Adiabatic hopping barrier of a small hole polaron between two O sites in Al2O3

SETTING UP

I want the energy that the lattice must supply to carry a self-trapped hole from one O site to an equivalent one, when the hole stays in its electronic ground state all the way. The result to establish is

  E_b = (Λ/4)(1 − 2J/Λ)²  for 2J < Λ,
  E_b = 0  for 2J ≥ Λ.

The symbols and premises are these.

States. |1⟩ and |2⟩ are orthonormal states with the hole on O site 1 or on O site 2. All energies are total energies of the oxide containing the hole, so a lower value means a more stable hole state.

Coupling. The matrix element between the two states is −J with J > 0, the same at every lattice geometry. The sign costs nothing: if the element comes out positive, I reverse the sign of |2⟩ and it becomes negative. With this convention the two electronic levels are 2J apart where the site energies cross.

Lattice. With the hole held on site 1 the energy is a parabola E₁ about one relaxed geometry. With the hole held on site 2 it is a parabola E₂ about another. The two have the same stiffness and the same minimum energy, which I set to zero. This is what I mean by equivalent sites.

Reorganisation energy. Λ is the energy needed to distort the lattice from the relaxed geometry of site 1 to that of site 2 while the hole is held on site 1. By equivalence the reverse distortion, with the hole on site 2, costs the same.

Barrier. E_b is the height of the lowest pass between the two wells of the lower electronic energy surface, measured from the bottom of a well. The lattice coordinates are classical, so E_b is a difference of potential energies.

ROUTE 1: DIAGONALISE THE HOLE, THEN FOLLOW THE LATTICE

Here I use one lattice coordinate X. The relaxed geometries lie at X = −d/2 for site 1 and X = +d/2 for site 2, and the stiffness is k. The definition of Λ gives Λ = kd²/2. I measure X by u = 2X/d, so that the relaxed geometries sit at u = −1 and u = +1. Then

  E₁ = (k/2)(X + d/2)² = (Λ/4)(1 + u)²,
  E₂ = (k/2)(X − d/2)² = (Λ/4)(1 − u)².

As a check on the scale, E₁ at u = +1 is Λ, as the definition demands.

Step 1, the levels. At fixed u the hole has the 2 × 2 Hamiltonian with diagonal elements E₁, E₂ and off-diagonal elements −J. Its eigenvalues are

  E± = (E₁ + E₂)/2 ± √[(E₁ − E₂)²/4 + J²].

The sum and the difference of the parabolas are

  E₁ + E₂ = (Λ/2)(1 + u²),  E₁ − E₂ = Λu.

I write S(u) = √(Λ²u² + 4J²) for the gap E₊ − E₋. The lower surface is then

  E₋(u) = (Λ/4)(1 + u²) − S(u)/2.

Step 2, the stationary points. Since dS/du = Λ²u/S,

  dE₋/du = (Λu/2)(1 − Λ/S).

This vanishes at u = 0, and also where S = Λ. The second condition reads Λ²u² + 4J² = Λ², which gives

  u = ±u₀,  u₀ = √(1 − 4J²/Λ²).

These two points are real and distinct from u = 0 when 2J < Λ.

Step 3, which is which. Differentiating once more, with d(u/S)/du = 4J²/S³, I get

  d²E₋/du² = Λ/2 − 2Λ²J²/S³.

At u = 0 the gap is S = 2J and the second derivative is Λ/2 − Λ²/(4J) = (Λ/2)(1 − Λ/(2J)). This is negative for 2J < Λ, so u = 0 is a maximum. At u = ±u₀ the gap is S = Λ and the second derivative is (Λ/2)(1 − 4J²/Λ²). This is positive, so these points are minima.

Step 4, the energies. At the top,

  E₋(0) = Λ/4 − J.

At the bottom of either well, with u₀² = 1 − 4J²/Λ² and S = Λ,

  E₋(u₀) = (Λ/4)(2 − 4J²/Λ²) − Λ/2 = −J²/Λ.

Step 5, the difference.

  E_b = Λ/4 − J + J²/Λ = (Λ/4)(1 − 4J/Λ + 4J²/Λ²) = (Λ/4)(1 − 2J/Λ)².

So the coupling acts at both ends of the climb. It lowers the top by J and the bottom by J²/Λ. Taking Λ/4 − J for the barrier would leave out the second shift.

Step 6, strong coupling. I eliminate u² in favour of S by u² = (S² − 4J²)/Λ². The lower surface becomes

  E₋ = (S − Λ)²/(4Λ) − J²/Λ.

The gap S grows with |u| from its smallest value 2J. If 2J ≥ Λ, then S ≥ Λ throughout and E₋ rises with |u| on both sides of u = 0. There is one well, at u = 0, where E₁ = E₂ and the ground state has weight 1/2 on each site. No barrier remains. The squared expression must therefore be replaced by zero beyond 2J = Λ, although as a formula it would begin to rise again.

ROUTE 2: RELAX THE LATTICE AROUND A GIVEN HOLE STATE

Now I reverse the order. I fix the hole state, let the lattice relax around it, and find the pass by bounding it from below and from above. I need neither the eigenvalue formula nor a derivative of the lower surface, and I can allow any finite number of lattice coordinates.

Let the column Q collect these coordinates. The relaxed geometries are Q₁ and Q₂, and K is a symmetric, positive definite stiffness matrix:

  E₁(Q) = ½(Q − Q₁)ᵀK(Q − Q₁),
  E₂(Q) = ½(Q − Q₂)ᵀK(Q − Q₂).

With D = Q₂ − Q₁ the definition of the reorganisation energy gives Λ = ½DᵀKD.

Step 1, the energy of an arbitrary hole state. Take c₁|1⟩ + c₂|2⟩ with weights n₁ = |c₁|² and n₂ = |c₂|², where n₁ + n₂ = 1. Its energy at geometry Q is

  G(Q, c) = n₁E₁(Q) + n₂E₂(Q) − 2J Re(c₁*c₂).

By the variational principle, the lower surface E₋(Q) is the minimum of G over all normalised c at that Q.

Step 2, relax the lattice. Let Qₙ = n₁Q₁ + n₂Q₂ be the weighted mean geometry. Then

  Q − Q₁ = (Q − Qₙ) + n₂D,
  Q − Q₂ = (Q − Qₙ) − n₁D.

I insert these in n₁E₁ + n₂E₂. The terms linear in Q − Qₙ carry the factor n₁n₂ − n₂n₁ and cancel. The terms in D alone add up to (n₁n₂² + n₂n₁²)Λ = n₁n₂Λ. Hence

  n₁E₁ + n₂E₂ = ½(Q − Qₙ)ᵀK(Q − Qₙ) + n₁n₂Λ.

The first term is not negative and vanishes at Q = Qₙ. A hole shared between the sites therefore relaxes the lattice to the weighted mean geometry and keeps the elastic cost n₁n₂Λ.

Step 3, choose the phase. Since Re(c₁*c₂) ≤ √(n₁n₂), with equality for real amplitudes that are not negative, I define the sharing w = 2√(n₁n₂), which runs from 0 (one site) to 1 (equal weights). Then

  G(Q, c) ≥ F(w),  F(w) = Λw²/4 − Jw,

with equality when Q = Qₙ and c₁ = √n₁, c₂ = √n₂. Completing the square,

  F(w) = (Λ/4)(w − 2J/Λ)² − J²/Λ.

Step 4, the wells. For 2J < Λ the minimum of F lies inside the allowed range, at w₀ = 2J/Λ, with the value −J²/Λ. This is also the lowest value of E₋(Q), because minimising G over c and over Q may be done in either order. The condition 4n₁n₂ = w₀² has two solutions,

  n₁ = ½[1 ± √(1 − w₀²)],  n₂ = 1 − n₁,

so there are two wells, one with the larger weight on site 1 and one with it on site 2.

Step 5, no path gets by more cheaply. At a mean geometry Qₙ the parabolas have the values E₁ = n₂²Λ and E₂ = n₁²Λ, so E₁ − E₂ = (n₂ − n₁)Λ. This difference has opposite signs in the two wells. Any continuous path of the lattice from one well to the other must therefore pass a geometry Q* with E₁(Q*) = E₂(Q*). There the weights drop out of the site energies, and G is lowest for c₁ = c₂ = 1/√2, that is, for w = 1. By step 3,

  E₋(Q*) ≥ F(1) = Λ/4 − J.

Each path must climb at least to F(1).

Step 6, one path needs no more. I move the lattice along the straight line Qₙ, letting n₁ run from its value in one well to its value in the other. On this stretch w rises from w₀ to 1 and falls back to w₀. At each point the trial state with amplitudes √n₁ and √n₂ gives E₋(Qₙ) ≤ F(w). As F rises between w₀ and 1, I have F(w) ≤ F(1). This path never climbs above F(1).

Step 7, the barrier. The two bounds meet, so the lowest pass lies at F(1), and

  E_b = F(1) − F(w₀) = (Λ/4)(1 − w₀)² = (Λ/4)(1 − 2J/Λ)².

This is the result of Route 1, now for many lattice coordinates. The bracket has acquired a meaning: 1 − w₀ is the amount of sharing that the hole has yet to gain on its way from the well to the pass.

Step 8, strong coupling. For 2J ≥ Λ the vertex of the parabola F lies at or beyond w = 1. On the allowed range F then has its minimum at w = 1, where n₁ = n₂ = 1/2. The two wells have merged into one, the hole is shared equally, and E_b = 0.

NUMBERS FOR A MODEL PAIR

To see the sizes I assume Λ = 2.0 eV for the O–O pair and three assumed couplings. The figures belong to this model pair and are not measured properties of Al2O3. Without coupling the crossing lies at Λ/4 = 0.500 eV. The smaller weight is ½[1 − √(1 − w₀²)], the part of the hole on the less occupied site at the bottom of a well.

  J = 0.1 eV: barrier 0.405 eV, well lowered by 0.00500 eV, smaller weight 0.00251
  J = 0.2 eV: barrier 0.320 eV, well lowered by 0.0200 eV, smaller weight 0.0101
  J = 0.4 eV: barrier 0.180 eV, well lowered by 0.0800 eV, smaller weight 0.0417

For the middle coupling I compare Boltzmann factors exp(−E/(k_B T)) at 300 K. Replacing the uncoupled crossing energy Λ/4 by E_b multiplies the factor by 1060. If I forget that the well is lowered too and use Λ/4 − J = 0.300 eV, the factor comes out too large by a further 2.17.

At what coupling does the barrier vanish, and how far does the estimate Λ/4 − J fall below it on the way? The plot shows E_b and this estimate, set to zero where it would turn negative, against J at fixed Λ = 2.0 eV. The estimate reaches zero already at J = 0.500 eV, whereas E_b flattens out and vanishes only at J = Λ/2 = 1 eV.

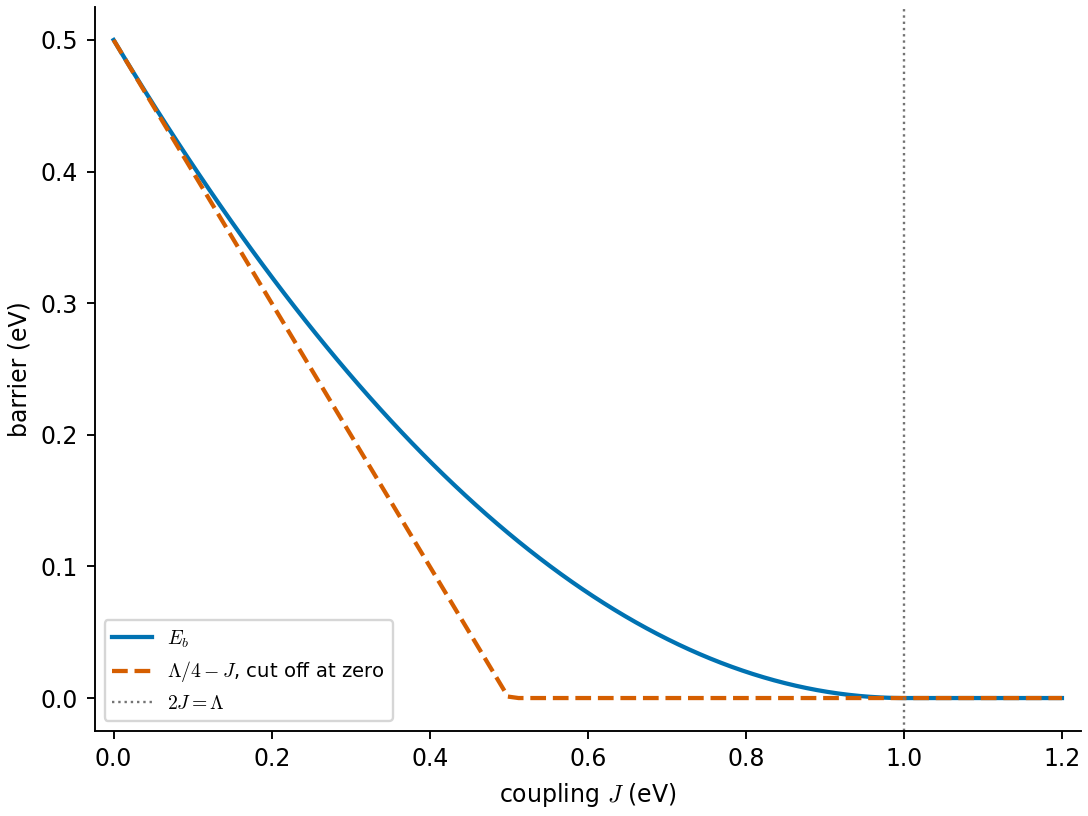

The slopes tell me how errors in the two parameters enter:

  ∂E_b/∂J = −(1 − 2J/Λ),
  ∂E_b/∂Λ = 1/4 − J²/Λ².

For the middle coupling they are −0.800 and 0.240. An error in J thus moves this barrier more than an equal error in Λ does.

Route 1 also gives a way to read both parameters from the gap between the two electronic levels. At the bottom of a well the gap is S = Λ, whatever J is, as long as 2J < Λ. At the pass it is S = 2J. With these two gaps called S_well and S_pass,

  E_b = (S_well − S_pass)²/(4 S_well).

WHAT EACH ROUTE ASSUMES

Common to both. There are two orthonormal hole states, a coupling J that does not depend on geometry, parabolas of equal stiffness and equal minimum energy, a classical lattice, and a hole that stays on the lower surface. Both routes start from the same model, so their agreement checks the algebra and not the model.

Route 1. I assume one lattice coordinate and use the explicit eigenvalue of the 2 × 2 Hamiltonian. In return I get the whole curve E₋(u), its curvatures and the gap. The equivalence of the sites enters where u = 0 is stationary. If I raise E₁ by δ/2 and lower E₂ by δ/2, the slope at u = 0 becomes −Λδ/(2√(δ² + 4J²)). This is not zero for δ ≠ 0, so the pass moves away from the midpoint and the formula no longer follows. The constancy of J enters in step 2: a coupling J(u) would add the term −(2J/S)(dJ/du) to the slope.

Route 2. I assume a positive definite K of any finite size, and I use the variational principle and the continuity of the path. I do not assume that the lattice moves along a line. The straight line serves as one trial path, and the lower bound covers all the others. Equal stiffness enters in step 2, where one matrix K lets the linear terms cancel. Equivalence enters in step 3, where the energy depends on the weights through the product n₁n₂ alone. The offset δ would add δ(n₁ − n₂)/2 and make the two wells unequal.

The one-coordinate premise of Route 1 thus costs nothing for the barrier: under the common premises, Route 2 gives the same E_b for any finite number of coordinates, with Λ = ½DᵀKD.